# How thin is the die? Inference with a cone of heat

A wide silicon die is soldered to a cold copper block. On its top face, a disc heater of radius $a$ feeds in power $Q$ at uniform flux, and the rest of that face is insulated. The model takes the die as laterally infinite, with constant conductivity $k$ and an isothermal back at depth $t$. Temperature $T$ is measured from the back, $z$ runs downward from the top, and $R=\bar T/Q$, with $\bar T$ the mean over the disc.

These data are made up for the exercise, with independent standard errors:

| Quantity | Value | Error |
|---|---|---|
| $\bar T$ | 20.4 K | 0.2 K |
| $a$ | 100 µm | 1 µm |
| $Q$ | 2.00 W | taken as exact |

For silicon, $k=$ 130 W/(m K) (compiled value, Ioffe Institute), held fixed. The unknown is $t$.

## Step 1: bound the resistance

**Predict:** does a guessed heat flow give too much or too little resistance?

Let $\mathbf q=\mathbf q_0+\mathbf w$ be a divergence-free guess with the true flux $\mathbf q_0$ through the top. Then $\mathbf w$ has no normal component there, and $T=0$ at the back. For a guess confined to a finite radius, the far boundary terms vanish because $T$ and $\mathbf q_0$ decay exponentially. Hence $\int\mathbf q_0\cdot\mathbf w\,dV=-k\oint T\,\mathbf w\cdot d\mathbf A=0$, and

$$\int \frac{q^2}{k}dV=Q^2R+\int\frac{w^2}{k}dV\ \ge\ Q^2R .$$

Too much. Now guess straight rays filling a cone of radius $b=a+mz$, $m=\tan\varphi>0$:

$$q_z=\frac{Q}{\pi b^2},\qquad q_r=\frac{mr}{b}\,q_z .$$

This field is divergence-free and runs along the cone's side. Integrating over $r$, then $z$,

$$R\le\frac{1+m^2/2}{\pi k}\int_0^t\frac{dz}{b^2}=\frac{(1+m^2/2)\,t}{\pi k a(a+mt)} .$$

**Predict the best cone for a deep slab.** As $t\to\infty$ the bound tends to $(1/m+m/2)/(\pi ka)$, least at $m=\sqrt2$.

## Step 2: turn it into a thickness limit

Set $\mu=\pi kaR$ and $\tau=t/a$. Taking $m=\sqrt2$ gives $\mu\le2\tau/(1+\sqrt2\,\tau)<\sqrt2$. For any $m$, the bound rearranges to

$$\tau\ge\frac{\mu}{1+m^2/2-m\mu}.$$

**Predict:** which $m$ gives the strongest limit? The denominator is positive and smallest at $m=\mu$, so

$$t\ge t_c=\frac{a\mu}{1-\mu^2/2}.$$

The data give $\mu=$ 0.417 and $t_c=$ 45.6 µm.

## Step 3: infer the thickness itself

The Hankel transform of the disc flux is $QJ_1(\lambda a)/(\pi a\lambda)$. Laplace's equation with a cold back multiplies it by $\tanh(\lambda t)/(k\lambda)$ to give the surface temperature. Inverting, averaging over the disc and putting $x=\lambda a$,

$$\mu=F(\tau)=2\int_0^\infty\frac{J_1(x)^2\tanh(x\tau)}{x^2}dx .$$

With $\int_0^\infty J_1^2/x^2\,dx=4/(3\pi)$, this becomes

$$F(\tau)=\frac{8}{3\pi}-4\int_0^\infty\frac{J_1(x)^2}{x^2(e^{2x\tau}+1)}dx .$$

Solving $F(\tau)=\mu$ numerically gives $t=$ 60.0 µm, above the cone limit.

Thickness $t$ is varied in the plot, which shows $\bar T$ from the full solution and from the best cone at each thickness, with $a=$ 100 µm, $Q=$ 2.00 W and $k=$ 130 W/(m K) held fixed. The cone curve lies above the full one, so it reaches the measured $\bar T$ at a smaller thickness. That crossing is the limit $t_c$; the crossing of the full curve is the inferred $t$.

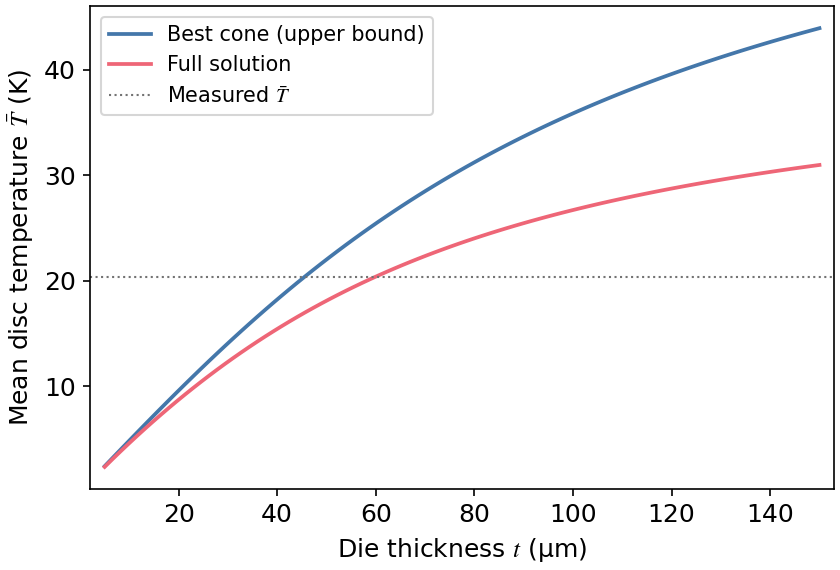

## Step 4: carry the errors

Both answers have the form $t=a\,g(\mu)$ with $\mu\propto a\bar T$.

**Predict:** why does $a$ enter twice? It scales $g$ and also changes $\mu$. To first order,

$$\sigma_t^2=\left(a\mu g'\frac{\sigma_{\bar T}}{\bar T}\right)^2+\big[(g+\mu g')\,\sigma_a\big]^2 .$$

For the cone, $g'=(1+\mu^2/2)/(1-\mu^2/2)^2$. For the full solution, $g'=1/F'(\tau)$, where

$$F'(\tau)=2\int_0^\infty\frac{J_1(x)^2}{x\cosh^2(x\tau)}dx .$$

| Inference | Value (µm) | Standard error (µm) |
|---|---|---|
| Lower limit $t_c$ | 45.6 | 1.1 |
| Thickness $t$ | 60.0 | 1.8 |